How the piezoelectric coefficients of tetragonal PbTiO₃ respond to a changed condition

The question

A single-domain crystal of PbTiO₃ is held at 298 K, free of stress, with its spontaneous polarisation Pₛ along the +3 axis (the c axis). How do d₃₃, d₃₁ and d₁₅ change, in sign and in size, when one of these changes is made?

(a) The polarisation is reversed.
(b) The crystal is warmed to 398 K.
(c) A steady field of 0.05 V/nm is applied along Pₛ, or against it.
(d) The crystal becomes softer against a sideways tilt of its polarisation.

Keep a sheet of paper at hand. At each "Predict", write down a sign and a reason before you read on.

Step 1. From strain to piezoelectric coefficients

Strains are measured from the cubic parent cell at the same temperature. At zero stress they are taken as quadratic in the polarisation:

x₁ = Q₁₁P₁² + Q₁₂(P₂² + P₃²)
x₃ = Q₁₁P₃² + Q₁₂(P₁² + P₂²)
x₅ = Q₄₄P₁P₃

Here x₅ = 2x₁₃ is the engineering shear strain. The susceptibility χᵢⱼ = ∂Pᵢ/∂Eⱼ is taken at zero stress in absolute units (F/m), and the piezoelectric coefficient is the slope of strain against field, for example d₃₁ = ∂x₁/∂E₃.

Predict: the strain is even in P, so how can it respond linearly to a field?

Answer: the slope of P² is 2P, and it is nonzero because P₃ already equals Pₛ. The spontaneous polarisation acts as a bias on a quadratic effect. In the tetragonal state P₁ = P₂ = 0, and symmetry makes χ₁₃ = χ₃₁ = 0. Differentiation gives

d₃₃ = 2Q₁₁χ₃₃Pₛ
d₃₁ = 2Q₁₂χ₃₃Pₛ
d₁₅ = Q₄₄χ₁₁Pₛ

The factor of two is missing from d₁₅ because x₅ is a product of two different components, and the field E₁ changes P₁ alone to first order.

Step 2. Numbers for the starting point

The compiled lattice constants (Wikipedia, 300 K) are a = 3.904 Å and c = 4.152 Å. Their ratio c/a = 1.064 is used for the model at 298 K.

The other inputs are assumed model parameters: Pₛ = 0.75 C/m², χ₃₃/ε₀ = 80, ν = −Q₁₂/Q₁₁ = 0.3 and Q₄₄ = 0.07 m⁴/C². The coefficients below therefore belong to this model of PbTiO₃.

Predict: which electrostrictive coefficient can be found from c/a?

Answer: with ν and Pₛ chosen, Q₁₁ follows. The parent cell edge cancels from the ratio:

c/a = (1 + Q₁₁Pₛ²)/(1 − νQ₁₁Pₛ²)

Solving for the spontaneous strain gives

Q₁₁Pₛ² = (c/a − 1)/(1 + ν c/a) = 0.0482

Hence Q₁₁ = 0.0856 m⁴/C² and Q₁₂ = −0.0257 m⁴/C². The first two coefficients are

d₃₃ = 91.0 pm/V
d₃₁ = −27.3 pm/V

A field along Pₛ lengthens the crystal along 3 and narrows it sideways.

Step 3. Pₛ and χ are not independent

A changed condition can alter Pₛ and χ together, so the prediction needs a link between them. Take the stress-free energy density

F = −½A(P₁² + P₂² + P₃²) + ¼B(P₁⁴ + P₂⁴ + P₃⁴) + ½rB(P₁²P₂² + P₂²P₃² + P₃²P₁²)

with Eᵢ = ∂F/∂Pᵢ, B > 0 and r > 1. The coefficient A = k(T₀ − T), with k > 0, falls linearly with temperature for T < T₀. The quantities k, B, r and all Q are taken as independent of temperature. The assumed values are T₀ = 750 K and r = 2.

Along the 3 axis at zero field, −APₛ + BPₛ³ = 0, so Pₛ² = A/B. The second derivatives of F at this point are the inverse susceptibilities:

1/χ₃₃ = −A + 3BPₛ² = 2BPₛ²
1/χ₁₁ = −A + rBPₛ² = (r − 1)BPₛ²

Both are positive, so the tetragonal state is a local minimum. Their ratio gives χ₁₁ = 2χ₃₃/(r − 1), hence χ₁₁/ε₀ = 160 and

d₁₅ = 74.4 pm/V

Inserting Pₛ and χ into the results of step 1 gives

d₃₃ = Q₁₁/√(AB)
d₃₁ = Q₁₂/√(AB)
d₁₅ = Q₄₄/[(r − 1)√(AB)]

Change (a). The polarisation is reversed

Predict: which of the three coefficients change sign, and does c/a change?

Reasoning: F is even in P, so both susceptibilities are the same at −Pₛ as at +Pₛ. Each coefficient carries one factor of Pₛ, whereas the spontaneous strain carries Pₛ².

Calculation: with the axes kept fixed in space, all three coefficients change sign and keep their size. The new d₃₃ is −91.0 pm/V and the new d₃₁ is 27.3 pm/V. The ratio c/a stays at 1.064. The two polarisation states of a memory cell built on this model thus have the same shape at zero field, and opposite strain responses to a small field.

Change (b). The crystal is warmed

Predict: Pₛ falls on warming, and d₃₃ is proportional to Pₛ. Does d₃₃ fall?

Reasoning: the proportionality holds at fixed χ₃₃, and χ₃₃ does not stay fixed. Since Pₛ varies as √A and χ₃₃ as 1/A, the susceptibility gains more than the polarisation loses. The product varies as 1/√A and rises.

Calculation: let t = (T₀ − T₂)/(T₀ − T₁) = 0.779, where T₁ = 298 K and T₂ = 398 K. Then

Pₛ is multiplied by √t = 0.882
χ₃₃ and χ₁₁ are multiplied by 1/t = 1.28
all three coefficients are multiplied by 1/√t = 1.13

The results are d₃₃ = 103 pm/V, d₃₁ = −30.9 pm/V and d₁₅ = 84.3 pm/V. No sign changes.

Predict: does c/a follow d₃₃ upwards?

Answer: no. The spontaneous strain varies as Pₛ², so it is multiplied by t, and c/a falls from 1.064 to 1.049. The cell comes closer to cubic while its strain responds more strongly to a field.

Change (c). A steady field along or against Pₛ

The coefficients are now slopes taken at the steady field E₃ = E, for a small added field.

Predict: a field along +Pₛ raises P₃. Does it raise d₃₃?

Reasoning: the larger polarisation increases the factor P₃, but it also moves the crystal to a stiffer part of its energy curve, which lowers χ₃₃. To see which wins, write y = P₃/Pₛ and e = E/(APₛ). The field equation and the susceptibilities become

y³ − y = e
χ₃₃ = 1/[A(3y² − 1)]
χ₁₁ = 1/[A(ry² − 1)]

Relative to their zero-field values, the coefficients are

d₃₃: 2y/(3y² − 1), and the same factor for d₃₁
d₁₅: (r − 1)y/(ry² − 1)

The derivative of y/(3y² − 1) is −(3y² + 1)/(3y² − 1)², which is negative. The derivative of y/(ry² − 1) is negative in the same way. The loss of susceptibility wins: a field along Pₛ lowers all three sizes, and a field against Pₛ raises them.

Predict: which coefficient reacts more strongly, d₃₃ or d₁₅?

Reasoning: near y = 1 the field equation gives dy/de = 1/2. The relative changes to first order in e are therefore

d₃₃ and d₃₁: −e
d₁₅: −e(r + 1)/[2(r − 1)]

The second is larger in size when r < 3, and the model has r = 2. So d₁₅ reacts more strongly.

Calculation: the field of 0.05 V/nm corresponds to e = 0.0944. Solving the cubic equation gives y = 1.044 for the field along Pₛ and y = 0.9489 for the field against it. In the second case both 3y² − 1 and ry² − 1 remain positive, so the state is still a local minimum of F − E₃P₃, and the coefficients are evaluated there.

Field along Pₛ:
d₃₃ = 83.6 pm/V, a change of −8.05 %
d₃₁ = −25.1 pm/V, the same relative change
d₁₅ = 65.8 pm/V, a change of −11.6 %

Field against Pₛ:
d₃₃ = 101 pm/V, a change of 11.5 %
d₃₁ = −30.4 pm/V, the same relative change
d₁₅ = 88.1 pm/V, a change of 18.5 %

The first-order estimate for d₃₃ is a change of 9.44 % in size, down or up. The full solution gives a smaller drop and a larger rise, because the response curve bends upwards as the opposing field softens the crystal.

The coefficients relative to their zero-field values are plotted against e = E/(APₛ), with r = 2 and the temperature held at 298 K; the vertical lines mark fields of 0.05 V/nm against and along Pₛ. Both full curves fall from left to right, and that of d₁₅ is the steeper. The straight first-order line touches the curve of d₃₃ and d₃₁ at zero field and lies below it on either side.

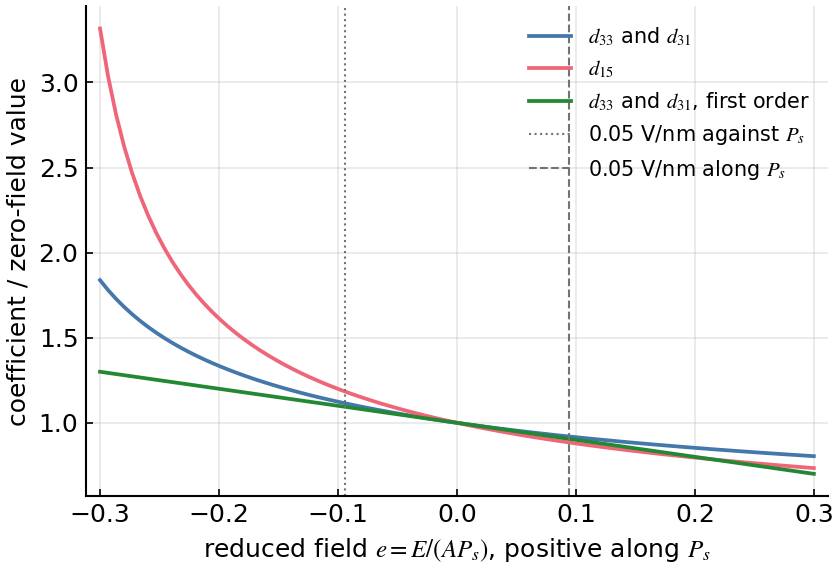

Change (d). The polarisation tilts more easily

Let r fall from 2 to 1.5, with A, B and all Q fixed.

Predict: which coefficients change?

Reasoning: r multiplies products of different polarisation components. These products vanish while P lies along 3, so r affects neither Pₛ nor χ₃₃. It does affect the cost of a small P₁, and hence χ₁₁.

Calculation: d₃₃ and d₃₁ stay at their starting values. The factor for d₁₅ is the ratio of the old r − 1 to the new one, 2, so d₁₅ rises to 149 pm/V. Its sign is unchanged.

Check yourself

1. The polarisation is reversed and the field of 0.05 V/nm now points along −3. Predict d₃₃.

The field is parallel to the polarisation, so the size drops as in the parallel case of (c). The sign is reversed as in (a). The result is d₃₃ = −83.6 pm/V.

2. At what temperature does d₃₃ reach twice its starting value at zero field?

Since d₃₃ varies as 1/√(T₀ − T), the distance to T₀ must shrink to a quarter. This gives T = T₀ − (T₀ − T₁)/4 = 637 K. At that temperature Pₛ has half its starting value and χ₃₃ four times its starting value, so their product is doubled.